APPENDIX. Undistorted mapping of a reciprocal-lattice layer by the Buerger precession method

1. Premises and conventions

A parallel monochromatic beam of wavelength λ travels along the unit vector s₀. It falls on a crystal small enough to be treated as a point, which sits at the origin of the laboratory frame. The third laboratory axis is taken along s₀, so s₀ = (0, 0, 1).

The reciprocal lattice is defined without a factor 2π: the product of a reciprocal-lattice vector g with any vector of the direct lattice is an integer. The components of g are given in a frame e₁, e₂, e₃ fixed in the crystal. A rotation R carries this frame from coincidence with the laboratory axes to its momentary orientation, so the reciprocal-lattice vector in the laboratory is Rg.

Scattering is elastic, and a diffracted beam along the unit vector s obeys the Laue condition

s = s₀ + λRg, |s| = 1. (1)

The axis e₃ is laid along a row of the direct lattice, and t is the length of the shortest lattice vector in that row. The instrument holds e₃ at a fixed angle μ to the beam, with 0 < μ < π/2, and leads it around the beam. Let Z(α) be the right-handed rotation by α about the third axis and Y(α) the one about the second axis. The motion is

R = Z(φ) Y(μ) Z(−φ), (2)

where φ runs through one full revolution.

A flat film and a flat screen are carried along by the same rotation R. Both therefore stay normal to the row direction and do not turn about it relative to the crystal. The film turns about a pivot on the beam line, at the distance F behind the crystal.

2. The precessing axis and the beam as seen from the crystal

Write u = Re₃ for the row direction in the laboratory. The factor Z(−φ) leaves e₃ unchanged, Y(μ) turns it into (sin μ, 0, cos μ), and Z(φ) then turns this vector about the beam:

u = (sin μ cos φ, sin μ sin φ, cos μ). (3)

The axis thus describes a cone of half-angle μ about the beam, as required.

The beam direction in the crystal frame is b = Rᵀs₀. Transposing (2) reverses the order of the factors and the sign of each angle, which gives Rᵀ = Z(φ) Y(−μ) Z(−φ). This is (2) with −μ in place of μ, so (3) yields

b = (−sin μ cos φ, −sin μ sin φ, cos μ). (4)

Seen from the crystal, the beam runs once around a cone of half-angle μ about e₃ while φ makes one revolution.

3. Layers and their diffraction cones

The lattice vector te₃ is the shortest in its row, so it can be completed to a basis of the direct lattice. The product of g with te₃ is therefore an integer, and every integer occurs. Call this integer −n. The reciprocal lattice is then divided into layers normal to e₃, with n counted positive on the side of the origin that faces the source. The third component of g is −n/t.

It is convenient to multiply reciprocal lengths by λ, which makes them pure numbers. With ξ for the length and ψ for the azimuth of the part of λg that lies in the layer,

λg = (ξ cos ψ, ξ sin ψ, −ζ), ζ = nλ/t. (5)

Let ν be the angle between a diffracted beam and the row direction u. Taking the product of (1) with u gives cos ν = s₀·u + λ(Rg)·(Re₃). The first term is cos μ by (3). A rotation preserves scalar products, so the second term is λg·e₃ = −ζ. Hence

cos ν = cos μ − ζ. (6)

The right-hand side contains neither ξ nor ψ nor φ. All reflections of one layer therefore leave the crystal on one cone of half-angle ν about u, and this cone moves with the crystal. For the zero layer ν = μ. A layer for which cos μ − ζ lies outside the interval from −1 to 1 gives no diffracted beam.

4. Which nodes meet the reflection condition

A node diffracts when the vector s in (1) has unit length. Lengths may be evaluated in the crystal frame, where Rᵀs = b + λg. Since b is itself a unit vector, the condition |b + λg|² = 1 reads 2b·λg + |λg|² = 0. Inserting (4) and (5) gives

ξ² + ζ² − 2ζ cos μ − 2ξ sin μ cos(φ − ψ) = 0. (7)

From (6), ζ² − 2ζ cos μ = cos²ν − cos²μ = sin²μ − sin²ν. For ξ > 0, equation (7) becomes

cos(φ − ψ) = (ξ² + sin²μ − sin²ν)/(2ξ sin μ). (8)

A real φ exists if and only if the right-hand side lies between −1 and 1.

The upper bound gives ξ² − 2ξ sin μ + sin²μ ≤ sin²ν, that is |ξ − sin μ| ≤ sin ν. This means ξ ≤ sin μ + sin ν and ξ ≥ sin μ − sin ν.

The lower bound gives (ξ + sin μ)² ≥ sin²ν, that is ξ ≥ sin ν − sin μ.

Together,

|sin ν − sin μ| ≤ ξ ≤ sin ν + sin μ. (9)

Because φ takes all values in a revolution, (9) is sufficient as well as necessary. For the zero layer it reduces to ξ ≤ 2 sin μ.

Strictly inside the limits, (8) has two solutions per revolution,

φ = ψ + δ and φ = ψ − δ, 0 < δ < π, (10)

where cos δ is the right-hand side of (8). Each such node passes through the reflecting position twice, and a faithful map must put both reflections on the same spot of the film.

5. The film position that gives one spot per node

Let q = (X, Y, 0) hold the coordinates of a point on the film, measured along axes that coincide with e₁ and e₂ apart from a shift of origin. Allow the film to be advanced from the pivot by a distance D along −u, toward the crystal side. The film point q then stands in the laboratory at

Fs₀ + R(q − De₃). (11)

A diffracted beam leaves the crystal at the origin and reaches the film after some path length ρ, at the point ρs. Setting ρs equal to (11), applying Rᵀ, and using Rᵀs = b + λg and Rᵀs₀ = b gives

q = (ρ − F)b + ρλg + De₃. (12)

The third component of q is zero. With (4), (5) and (6) this requires ρ cos ν − F cos μ + D = 0, so

ρ = (F cos μ − D)/cos ν. (13)

Here cos ν > 0 is assumed, so that the cone opens toward the film. The path length ρ is the same for all reflections of the layer and does not depend on φ.

The first two components of (12) are

X = −(ρ − F) sin μ cos φ + ρξ cos ψ,
Y = −(ρ − F) sin μ sin φ + ρξ sin ψ. (14)

The second term in each line is a scaled copy of the layer. The first term moves with φ. At the two reflecting positions (10), the points (cos φ, sin φ) are the ends of a chord of length 2 sin δ, so the two spots of one node are separated by

2|ρ − F| sin μ sin δ. (15)

Since sin μ and sin δ are positive, the spots coincide if and only if ρ = F. By (13) this means D = F(cos μ − cos ν), and with (6)

D = Fζ. (16)

The film must therefore be advanced by Fζ from its zero-layer position. With this setting (14) becomes

X = Fξ cos ψ, Y = Fξ sin ψ. (17)

Since ξ is λ times the in-layer length of g, equation (17) states that the film carries the layer itself, magnified by the factor Fλ. All angles and all ratios of lengths in the layer are preserved. The axes of the image are parallel to those of the crystal frame, so the image is not mirrored when film and layer are viewed from the same side.

The result can be read geometrically. In the units of (5) the sphere of reflection has radius 1 and is centred on the crystal, and a diffracting node lies on it at the point s. The film point is Fs. The film plane is thus the reciprocal layer enlarged F times from the crystal as centre, and it keeps this relation throughout the motion because both planes share the rotation R.

Combining (9) with (17), the recorded part of a layer is a ring on the film with inner radius F|sin ν − sin μ| and outer radius F(sin ν + sin μ). For the zero layer it is a disc of radius 2F sin μ.

6. The screen that selects one layer

A film set for one layer must be shielded from the others. Let the screen be normal to u at a distance L from the crystal, with a narrow annular opening of mean radius r centred on u. A beam at the angle ν to u, with 0 < ν < π/2, meets the screen plane at the distance L tan ν from the centre. It passes through the middle of the opening when

L = r cot ν. (18)

Equation (6) makes ν constant for a layer, and the screen follows u, so this one setting serves for the whole revolution. On the interval considered, tan ν increases with ν, so a layer with another ν meets the screen at another radius. It is stopped if that radius lies outside the opening.

7. Numerical illustration: the hk0 net of rutile

Take rutile, TiO₂, with the compiled lattice constants a = 4.59308 Å and c = 2.95889 Å (Burdett 1987). The tetragonal c axis is the precessing row, so t = c and the zero layer is the hk0 net. With e₁ and e₂ along the two a axes, g = (h/a, k/a, l/c) and n = −l. The precession angle is μ = 30° and the crystal-to-pivot distance is F = 60 mm. Mo Kα radiation is represented by a single assumed wavelength λ = 0.71 Å. The results below are those of this model experiment.

Scale. For the zero layer ζ = 0, and (16) gives no film advance. By (17), neighbouring nodes along either a* axis are separated on the film by Fλ/a = 9.27 mm, and the net is mapped onto a square grid.

Extent. The recorded disc has the radius 2F sin μ = 60.0 mm. A node has ξ = (λ/a)√(h² + k²), so it passes through the reflecting position if h² + k² ≤ Q with

Q = (2a sin μ/λ)² = 41.85.

To count the nodes, note that a quarter turn maps the square net onto itself. Every node except the origin is brought by one of four such turns into the sector h ≥ 1, k ≥ 0. Since Q lies between 6² and 7², the number of nodes other than the origin is 4 times the sum of 1 + ⌊√(Q − h²)⌋ over h = 1 to 6, where ⌊ ⌋ denotes the integer part. The result is 136 nodes that pass through the reflecting position.

One node followed through the motion. For h = 3, k = 2 the reduced length is ξ = 0.557 and the azimuth is ψ = 33.7°. Equation (8) with ν = μ gives cos δ = ξ/(2 sin μ), so δ = 56.1°. The node reflects at φ = 89.8° and at φ = -22.4°. Both reflections fall on the same film point, X = 27.8 mm and Y = 18.5 mm.

Screen. With an assumed mean radius r = 20 mm of the opening, (18) places the screen at L = r cot μ = 34.6 mm. This is less than the distance F cos μ = 52.0 mm of the film plane, so the screen stands between crystal and film. Let the opening extend by an assumed 2 mm to either side of r, and let the rest of the screen plane be opaque.

The other layers are then excluded as follows. The layer spacing is λ/c = 0.240. For l = 1, equation (6) would require cos ν = 1.11, which exceeds 1. Larger l would require still larger values, so no layer with positive l diffracts. For l = −1, equation (6) gives ν = 51.2°, and these beams meet the screen plane at the radius 43.1 mm, outside the opening. For more negative l the angle ν is larger still: the beams either meet the plane farther out or do not travel toward it. The film therefore receives reflections of the hk0 net alone.

Resetting for the next layer. To record l = −1 with the same μ, the film is advanced by Fζ = 14.4 mm and the screen is moved to L = r cot ν = 16.1 mm. The spacing of the grid remains 9.27 mm. The recorded region becomes a ring between the radii 16.8 mm and 76.8 mm.

The radii on the film that bound the recorded region are plotted against the reduced layer height ζ, with μ = 30° and F = 60 mm held fixed; vertical lines mark the rutile layers l = −1, −2 and −3 for λ = 0.71 Å. Both limits grow with ζ, so the unrecorded centre widens from layer to layer, while the distance between the limits stays at 2F sin μ = 60.0 mm.

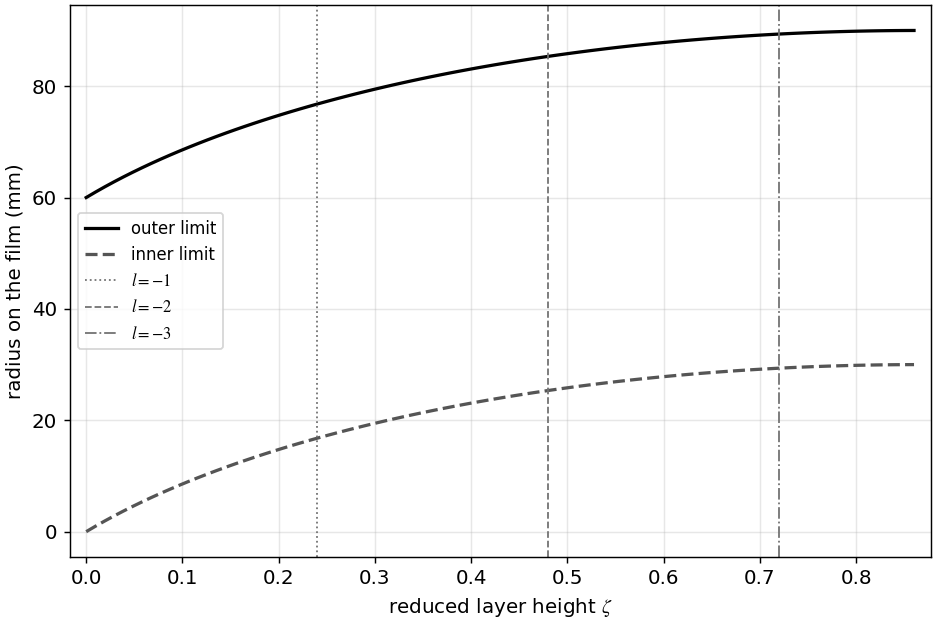

